\section*{Why does only the friction term of a boiling channel contain half the exit quality?}

R245fa enters a horizontal microchannel between two tiers of a 3D chip stack as saturated liquid. The channel is heated uniformly, and the fluid leaves at quality $x$. For constant properties and a constant Fanning factor $f$, the homogeneous model gives
\begin{equation}
\Delta p=\frac{2fG^2L}{D}\left[v_l+\frac{x}{2}(v_v-v_l)\right]+G^2x(v_v-v_l).
\label{eq:total}
\end{equation}
Why is there a factor $1/2$ in the first term and none in the second? Is there a model with just a few cells that gives this exactly? My channel has $L=$ 10 mm, $D=$ 0.2 mm, $G=$ 500 kg\,m$^{-2}$\,s$^{-1}$ and $x=$ 0.4.

\subsection*{Answer}

Friction adds up along the channel, so it takes the mean specific volume. Acceleration depends on the end values, so it takes the full change. Two equal cells show both, and they also give the pressure at mid-channel.

\textbf{Premises.} The flow is steady and one-dimensional in a constant cross-section, and both phases move at the same velocity $u$. Here $G$ is the mass flux, $v_l$ and $v_v$ are the specific volumes of liquid and vapour, and $\Delta p$ is inlet minus outlet pressure. All heat goes into evaporation at constant latent heat. Equal heating of the cells then gives the face qualities $0,\ x/2,\ x$. With $\Delta v=v_v-v_l$, the mixture volumes at the faces are
\begin{equation}
v_0=v_l,\qquad v_1=v_l+\tfrac12x\Delta v,\qquad v_2=v_l+x\Delta v,
\end{equation}
and $u_i=Gv_i$.

\textbf{One cell.} Let $A$ be the flow area, $P$ the wetted perimeter and $D$ four times the ratio $A/P$. The Fanning factor defines the wall shear stress as $\tau=fG^2v/2$. Since $v$ rises linearly, its average over cell $i$ is $\bar v_i=(v_{i-1}+v_i)/2$. The momentum balance over the length $L/2$ is
\begin{equation}
(p_{i-1}-p_i)A=\frac{fG^2\bar v_i}{2}\,P\,\frac L2+GA(u_i-u_{i-1}).
\end{equation}
Dividing by $A$ gives
\begin{align}
p_0-p_1&=\frac{fG^2L}{D}\left(v_l+\tfrac14x\Delta v\right)+\tfrac12G^2x\Delta v,\\
p_1-p_2&=\frac{fG^2L}{D}\left(v_l+\tfrac34x\Delta v\right)+\tfrac12G^2x\Delta v.
\end{align}
The quarters add to one, and the sum is equation~\eqref{eq:total}.

\textbf{Numbers.} I use a model refrigerant, not R245fa data, with assumed liquid and vapour densities of 1250 and 20 kg\,m$^{-3}$, whose reciprocals are $v_l$ and $v_v$, and an assumed $f=$ 0.05. The pressure drops in kPa are:

\begin{center}
\begin{tabular}{lccc}
 & friction & acceleration & total\\ \hline
cell 1 & 3.575 & 2.460 & 6.035\\
cell 2 & 9.725 & 2.460 & 12.185\\
channel & 13.300 & 4.920 & 18.220
\end{tabular}
\end{center}

The second cell drops 6.150 kPa more than the first. This excess, $fG^2Lx\Delta v/(2D)$, is all friction, because the acceleration terms are equal.

\textbf{Comparison with the continuous channel.} Shrinking the cell to length $dz$ gives
\begin{equation}
-\frac{dp}{dz}=\frac{2fG^2}{D}v(z)+G^2\frac{dv}{dz},\qquad v(z)=v_l+x\Delta v\,\frac zL.
\end{equation}
Integration from $0$ to $L$ uses
\begin{equation}
\int_0^L v\,dz=L\left(v_l+\tfrac12x\Delta v\right),\qquad \int_0^L\frac{dv}{dz}\,dz=x\Delta v,
\end{equation}
and returns equation~\eqref{eq:total}, here 18.220 kPa. Stopping at $L/2$ returns the drop of cell 1. The two-cell model therefore matches the continuous one at the inlet, the middle and the outlet.

The pressure drop from the inlet, $p_0-p(z)$, is plotted along the continuous channel with its friction and acceleration parts, for the model refrigerant at $L=$ 10 mm, $D=$ 0.2 mm, $G=$ 500 kg\,m$^{-2}$\,s$^{-1}$, exit quality $x=$ 0.4 and $f=$ 0.05. The acceleration part rises in a straight line, while the friction part steepens towards the outlet as the mixture volume grows. The three pressures of the two-cell model lie on the curve of the total.

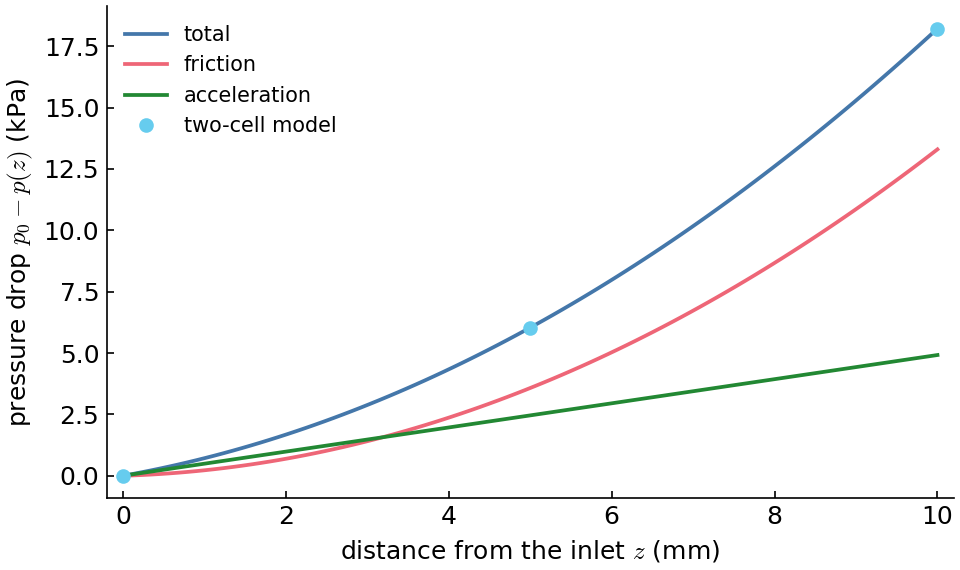

